Dear colleague,

The fixed-node diffusion Monte Carlo (DMC) energy of a 2s exciton falls below the 2s eigenvalue when the node is misplaced, and the error is of first order in the displacement. Here is a worked problem that gives you the conditions for this result, its derivation and its size in a two-dimensional hydrogenic model.

\subsection*{The problem}

An electron and a hole move in a plane, which stands for a two-dimensional semiconductor channel. They attract each other by a Coulomb force screened by a constant relative permittivity. Take as assumed parameters a reduced mass $\mu = 0.25\,m_e$, with $m_e$ the free-electron mass, and a permittivity $\varepsilon_r = 5$; the numbers below belong to this model. Remove the centre-of-mass motion and put the zero of energy at the threshold of the unbound pair. States of zero angular momentum then obey
\begin{equation}
HR = -\frac{\hbar^2}{2\mu}\,\frac{1}{r}\frac{d}{dr}\left(r\frac{dR}{dr}\right) - \frac{q^2}{4\pi\varepsilon_0\varepsilon_r r}\,R = ER ,
\label{eq:H}
\end{equation}
where $r$ is the electron--hole distance, $q$ is the elementary charge, and $R$ is real and regular at the origin. Scalar products carry the weight $r\,dr$. The units of length and energy are
\begin{equation}
a = \frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{\mu q^2}, \qquad E_0 = \frac{\hbar^2}{2\mu a^2}.
\label{eq:units}
\end{equation}

The 2s state has one nodal circle, of radius $r_n$. We compute its energy with the trial function
\begin{equation}
\Psi_T(r) = \left(1-\frac{r}{b}\right)\mathrm{e}^{-2r/3a}, \qquad b = r_n+\delta ,
\label{eq:trial}
\end{equation}
whose node is displaced by $\delta$. The circle $r=b$ divides the plane into an inner pocket, $r<b$, and an outer pocket, $r>b$. The fixed-node rule forbids walkers to cross the circle, which amounts to a hard wall there. Take the limits of zero time step and infinite population. Let the walkers start from the distribution $\Psi_T^2$ in both pockets and branch against one common reference energy, so that one pocket can gain population at the expense of the other.

Run A has $\delta=+d$ and run B has $\delta=-d$, with $d = 0.01$~nm.

\begin{enumerate}
\item[(a)] Find the 2s energy and the radius $r_n$.
\item[(b)] Derive the rate at which the lowest energy of each pocket changes with $b$, and evaluate it at $b=r_n$.
\item[(c)] Find the DMC energy of each run to first order in $\delta$, and check it against the pocket eigenvalues at finite $\delta$.
\item[(d)] Find the error at the start of the projection, and the imaginary time at which the lower pocket takes over in run A.
\item[(e)] Recover $r_n$ and the 2s energy from the pocket energies of the two runs.
\end{enumerate}

\subsection*{(a) The 2s state}

With the given data, Eq.~\eqref{eq:units} yields $a = 1.058$~nm and $E_0 = 136.1$~meV, and $\hbar^2/2\mu = 152.4~\mathrm{meV\,nm^2}$. For a negative energy write $E=-\kappa^2E_0$ with $\kappa>0$, and put $R=\mathrm{e}^{-z/2}F(z)$ with $z=2\kappa r/a$. Since the potential energy is $-2E_0a/r$, Eq.~\eqref{eq:H} becomes Kummer's equation,
\begin{equation}
z\frac{d^2F}{dz^2}+(1-z)\frac{dF}{dz}-\nu F=0, \qquad \nu=\frac12-\frac1\kappa .
\label{eq:kummer}
\end{equation}
Its regular solution is the confluent hypergeometric function $M(\nu,1,z)$, which gives a normalisable $R$ on the whole plane when its series terminates, at $\nu=0,-1,-2,\dots$ The value $\nu=0$ gives $\kappa=2$ and the nodeless 1s state, with $E_{1s}=-4E_0=-544.2$~meV. The value $\nu=-1$ gives $\kappa=2/3$ and $F=1-z$, so that
\begin{equation}
R_{2s}=\left(1-\frac{r}{r_n}\right)\mathrm{e}^{-r/2r_n}, \qquad r_n=\frac{3a}{4}, \qquad E_{2s}=-\frac49E_0 .
\label{eq:2s}
\end{equation}
Thus $r_n=0.7938$~nm and $E_{2s}=-60.47$~meV. The trial function equals $R_{2s}$ at $\delta=0$, and in our two runs its node is off by 1.26\,\% of $r_n$.

\subsection*{(b) How a pocket energy depends on the wall}

Let $E_p(b)$ and $R(r;b)$ be the lowest eigenvalue and its eigenfunction in pocket $p$, which is either the inner or the outer one, with $R(b;b)=0$. The outer pocket has a bound state for any $b$: a function spread over a large width $L$ beyond the wall has a kinetic energy of order $1/L^2$ and a potential energy of order $-1/L$, and hence a negative total for large enough $L$.

Denote $\partial/\partial r$ by a prime and $\partial/\partial b$ by a dot. Differentiating $(H-E_p)R=0$ with respect to $b$ gives $(H-E_p)\dot R=\dot E_pR$. Multiply this by $rR$, subtract $r\dot R\,(H-E_p)R=0$, and integrate over the pocket, from $r_1$ to $r_2$. The potential cancels and the kinetic terms form a total derivative:
\begin{equation}
\dot E_p\int_{r_1}^{r_2}R^2\,r\,dr=-\frac{\hbar^2}{2\mu}\Big[r\big(R\dot R'-\dot RR'\big)\Big]_{r_1}^{r_2}.
\label{eq:green}
\end{equation}
The bracket vanishes at the origin, where $R$ is regular and the factor $r$ is zero, and at infinity, where $R$ decays exponentially. At the wall $R=0$, and differentiating $R(b;b)=0$ gives $\dot R=-R'$, so the bracket equals $bR'(b)^2$.

The wall is the upper limit of the inner pocket and the lower limit of the outer one. In terms of $u=\sqrt r\,R$, for which $u'(b)^2=bR'(b)^2$, we therefore have
\begin{equation}
\frac{dE_{\rm in}}{db}=-\frac{\hbar^2}{2\mu}\,\frac{u_{\rm in}'(b)^2}{\int_0^b u_{\rm in}^2\,dr}, \qquad
\frac{dE_{\rm out}}{db}=+\frac{\hbar^2}{2\mu}\,\frac{u_{\rm out}'(b)^2}{\int_b^\infty u_{\rm out}^2\,dr}.
\label{eq:slope}
\end{equation}
Both formulas say that moving the wall away from the interior of a pocket lowers the energy of that pocket. Neither slope can vanish, because a solution of the second-order radial equation with $R(b)=R'(b)=0$ is identically zero. Hence $E_{\rm in}$ decreases strictly with $b$, and $E_{\rm out}$ increases strictly.

At $b=r_n$ the function $R_{2s}$ satisfies the boundary conditions of both pockets and changes sign inside neither. By Sturm's oscillation theorem it is the lowest state of each, so $E_{\rm in}(r_n)=E_{\rm out}(r_n)=E_{2s}$. The two monotonic curves cross once, and the true node is the radius at which the pocket energies are equal. At any other $b$, one of them lies below $E_{2s}$ and the other above it.

To evaluate the slopes at the crossing, insert $u=\sqrt r\,R_{2s}$ and use $t=r/r_n$. The antiderivative of $t(1-t)^2\mathrm{e}^{-t}$ is $-(t^3+t^2+3t+3)\mathrm{e}^{-t}$, which gives
\begin{equation}
\int_0^{r_n}u^2\,dr=r_n^2\left(3-\frac{8}{\mathrm{e}}\right), \qquad
\int_{r_n}^\infty u^2\,dr=\frac{8r_n^2}{\mathrm{e}}, \qquad
u'(r_n)^2=\frac{1}{\mathrm{e}\,r_n}.
\label{eq:norms}
\end{equation}
The pockets hold the fractions $w_{\rm in}=1-8/(3\mathrm{e})=0.0190$ and $w_{\rm out}=8/(3\mathrm{e})=0.981$ of the norm. Equation~\eqref{eq:slope} now gives
\begin{equation}
E_{\rm in}=E_{2s}-S_{\rm in}\delta+O(\delta^2), \qquad E_{\rm out}=E_{2s}+S_{\rm out}\delta+O(\delta^2),
\label{eq:linear}
\end{equation}
with
\begin{equation}
S_{\rm in}=\frac{\hbar^2/2\mu}{(3\mathrm{e}-8)\,r_n^3}=\frac{64}{27(3\mathrm{e}-8)}\,\frac{E_0}{a}=1968~\mathrm{meV/nm},
\label{eq:Sin}
\end{equation}
\begin{equation}
S_{\rm out}=\frac{\hbar^2/2\mu}{8\,r_n^3}=\frac{8}{27}\,\frac{E_0}{a}=38.09~\mathrm{meV/nm}.
\label{eq:Sout}
\end{equation}
The two pockets share the numerator $u'(r_n)^2$, so their slopes are inversely proportional to their norms:
\begin{equation}
\frac{S_{\rm in}}{S_{\rm out}}=\frac{w_{\rm out}}{w_{\rm in}}=\frac{8}{3\mathrm{e}-8}=51.7.
\label{eq:ratio}
\end{equation}

\subsection*{(c) The energy that DMC returns}

Let $H_b$ be the Hamiltonian with the wall at $b$, and let $\tau$ be the imaginary time divided by $\hbar$, so that it is an inverse energy. The walker distribution is proportional to $\Psi_T\,\mathrm{e}^{-\tau H_b}\Psi_T$, and the average of the local energy $H\Psi_T/\Psi_T$ over it is
\begin{equation}
E(\tau)=\frac{\langle\Psi_T|H_b\,\mathrm{e}^{-\tau H_b}|\Psi_T\rangle}{\langle\Psi_T|\mathrm{e}^{-\tau H_b}|\Psi_T\rangle}.
\label{eq:mixed}
\end{equation}
Expand $\Psi_T$ in the eigenstates of the two pockets. Within each pocket the higher states die out relative to the lowest one as $\tau$ grows, which leaves
\begin{equation}
E(\tau)\simeq\frac{c_{\rm in}E_{\rm in}\,\mathrm{e}^{-\tau E_{\rm in}}+c_{\rm out}E_{\rm out}\,\mathrm{e}^{-\tau E_{\rm out}}}{c_{\rm in}\,\mathrm{e}^{-\tau E_{\rm in}}+c_{\rm out}\,\mathrm{e}^{-\tau E_{\rm out}}}.
\label{eq:two}
\end{equation}
Here $c_p$ is the squared overlap of the normalised trial function with the normalised lowest state of pocket $p$. Both overlaps are nonzero, since neither function changes sign within a pocket. As $\tau\to\infty$ the term with the lower energy dominates, and the fixed-node energy is $E_{\rm FN}=\min(E_{\rm in},E_{\rm out})$. To first order,
\begin{equation}
E_{\rm FN}-E_{2s}=
\begin{cases}
-S_{\rm in}\,|\delta|, & \delta>0,\\
-S_{\rm out}\,|\delta|, & \delta<0.
\end{cases}
\label{eq:result}
\end{equation}
The error is negative for either sign of $\delta$ and linear in $|\delta|$. As a function of $b$, the fixed-node energy has its maximum, a cusp, at the true node. If you minimised it with respect to $b$, you would drive the node away from $r_n$.

In run A the walkers end up in the inner pocket, and the first-order error is
\begin{equation}
-S_{\rm in}d=-(1968~\mathrm{meV/nm})(0.01~\mathrm{nm})=-19.68~\mathrm{meV}.
\end{equation}
In run B they end up in the outer pocket, and it is
\begin{equation}
-S_{\rm out}d=-(38.09~\mathrm{meV/nm})(0.01~\mathrm{nm})=-0.381~\mathrm{meV}.
\end{equation}

For the check at finite $\delta$, return to Eq.~\eqref{eq:kummer}. The inner pocket needs the regular solution $M$, and the outer pocket needs Tricomi's solution $U$, for which $R$ decays at infinity. A negative pocket energy is $-\kappa^2E_0$, where $\kappa$ is the largest root of
\begin{equation}
M\!\left(\frac12-\frac1\kappa,\,1,\,\frac{2\kappa b}{a}\right)=0 \quad\text{(inner)}, \qquad
U\!\left(\frac12-\frac1\kappa,\,1,\,\frac{2\kappa b}{a}\right)=0 \quad\text{(outer)}.
\label{eq:roots}
\end{equation}
The table sets the numerical roots beside the linear terms of Eq.~\eqref{eq:linear}, for the two runs and for half their displacements. All energies are in meV.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$\delta$ (nm) & $E_{\rm in}-E_{2s}$ & $-S_{\rm in}\delta$ & $E_{\rm out}-E_{2s}$ & $S_{\rm out}\delta$ \\
\hline
$-0.010$ & $20.15$ & $19.68$ & $-0.3840$ & $-0.3809$ \\
$-0.005$ & $9.96$ & $9.84$ & $-0.1912$ & $-0.1905$ \\
$0.005$ & $-9.72$ & $-9.84$ & $0.1897$ & $0.1905$ \\
$0.010$ & $-19.22$ & $-19.68$ & $0.3778$ & $0.3809$ \\
\hline
\end{tabular}
\end{center}

The roots give $E_{\rm FN}=-79.69$~meV in run A and $E_{\rm FN}=-60.85$~meV in run B. The first-order errors differ from those of the roots by 2.4\,\% and 0.82\,\%, respectively. Halving the displacement of run A divides the remainder by 3.96, close to the factor 4 of a second-order term.

The two pocket energies cross at the true node, and the lower of them, which is $E_{\rm FN}$, falls below $E_{2s}$ on either side: steeply for $\delta>0$, and with a slope 51.7 times smaller for $\delta<0$, where it looks almost flat. The figure shows both energies, measured from $E_{2s}$, against $\delta$ for $\mu=0.25\,m_e$ and $\varepsilon_r=5$. The lines are the linear terms of Eq.~\eqref{eq:linear}, and the points are the numerical roots from the table.

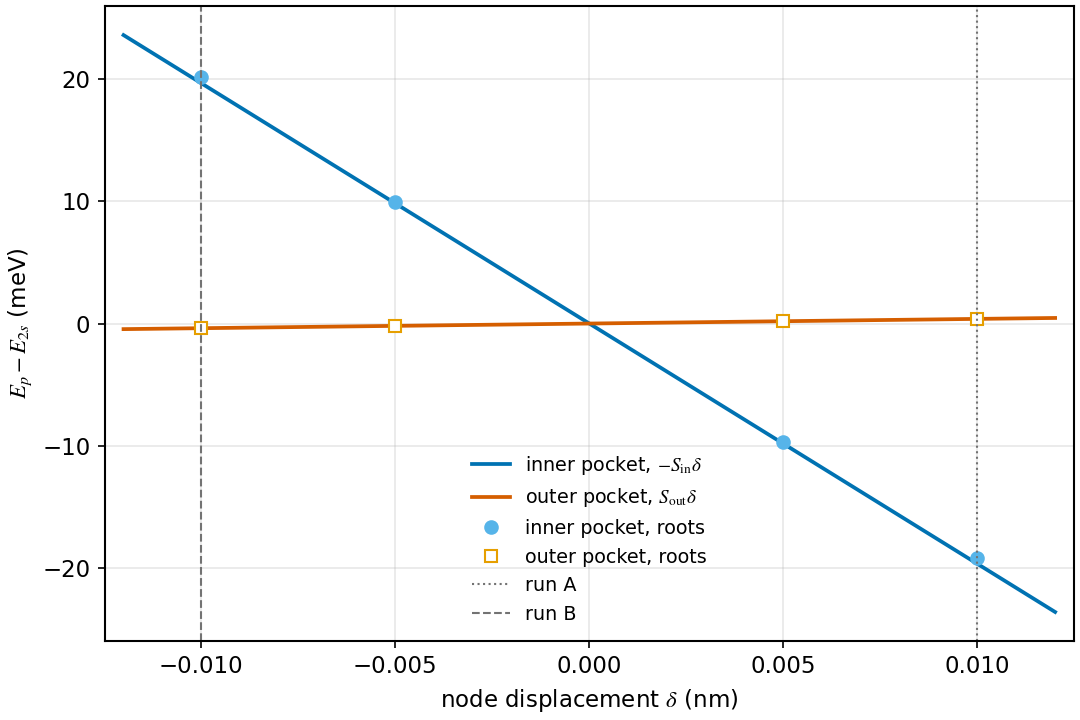

The 1s state has no node to misplace, so under our premises DMC returns $E_{1s}$ and the whole 2s error passes into the 1s--2s separation. The model's separation is 483.8~meV, whereas you would obtain 464.5~meV from run A and 483.4~meV from run B. Run A overestimates the 2s binding energy by 32\,\%.

\subsection*{(d) How the error builds up}

At $\tau=0$, Eq.~\eqref{eq:mixed} is the expectation value of $H$ in $\Psi_T$. To evaluate it, write $\Psi_T=(r_n/b)R_{2s}+(\delta/b)g$ with $g=\mathrm{e}^{-2r/3a}$. Because $H$ is Hermitian, every term containing $R_{2s}$ drops out of $\langle\Psi_T|H-E_{2s}|\Psi_T\rangle$. Direct differentiation gives $(H-E_{2s})g=-(4a/3r)E_0\,g$, and hence $\langle g|H-E_{2s}|g\rangle=-a^2E_0$. The norm is $\langle\Psi_T|\Psi_T\rangle=(r_n/b)^2(3r_n^2-2r_n\delta+\delta^2)$, so
\begin{equation}
E(0)-E_{2s}=-\frac{16}{9}\,E_0\,\frac{\delta^2}{3r_n^2-2r_n\delta+\delta^2}.
\label{eq:start}
\end{equation}
This error is of second order, and amounts to $-0.013$~meV in run A.

The linear error arises as the projection shifts weight between the pockets. For $\delta\to0$ the overlaps $c_p$ tend to the fractions $w_p$, and by Eq.~\eqref{eq:ratio} the weighted first-order shifts cancel: $-w_{\rm in}S_{\rm in}\delta+w_{\rm out}S_{\rm out}\delta=0$. The exponentials in Eq.~\eqref{eq:two} then upset this balance. In run A the lower pocket starts with the smaller weight. With $c_p$ replaced by $w_p$, the two weights become equal at
\begin{equation}
\tau_\times=\frac{\ln(w_{\rm out}/w_{\rm in})}{E_{\rm out}-E_{\rm in}}
=\frac{3.94}{19.60~\mathrm{meV}}=0.201~\mathrm{meV}^{-1}.
\label{eq:cross}
\end{equation}
At that time $E(\tau)$ is midway between the two pocket energies, and it approaches $E_{\rm FN}$ for $\tau\gg\tau_\times$. The denominator is $(S_{\rm in}+S_{\rm out})\delta$ to first order, so $\tau_\times$ grows as $1/\delta$ when the node is improved.

\subsection*{(e) Recovering the node and the energy}

If you start all walkers in one pocket, they stay there and the projection returns the energy of that pocket. Doing so for each pocket in turn gives the difference $G(b)=E_{\rm in}-E_{\rm out}$, which decreases strictly with $b$ and vanishes at $r_n$. Its sign tells you which way to move the node: outward if $G>0$ and inward if $G<0$.

At the nodes $b_A$ and $b_B$ of our two runs, the table gives $G_A=-19.60$~meV and $G_B=20.54$~meV, so the true node lies between them. Replace each pocket curve by the straight line through its two computed points. The lines cross at the fraction $f=G_B/(G_B-G_A)=0.5116$ of the way from $b_B$ to $b_A$, where
\begin{equation}
b_*=b_B+f\,(b_A-b_B)=0.7940~\mathrm{nm},
\end{equation}
\begin{equation}
E_*=E_{\rm out}(b_B)+f\,\big[E_{\rm out}(b_A)-E_{\rm out}(b_B)\big]=-60.464~\mathrm{meV}.
\end{equation}
These are to be compared with $r_n=0.7938$~nm and $E_{2s}=-60.470$~meV. Each line departs from its curve by $O(d^2)$ over the interval, and the slopes have opposite signs, so both $b_*-r_n$ and $E_*-E_{2s}$ are of second order in $d$. Equating the pocket energies thus removes the first-order nodal error: it leaves 0.006~meV, against $-19.22$~meV in run A and $-0.384$~meV in run B.

With best wishes from your colleague in theory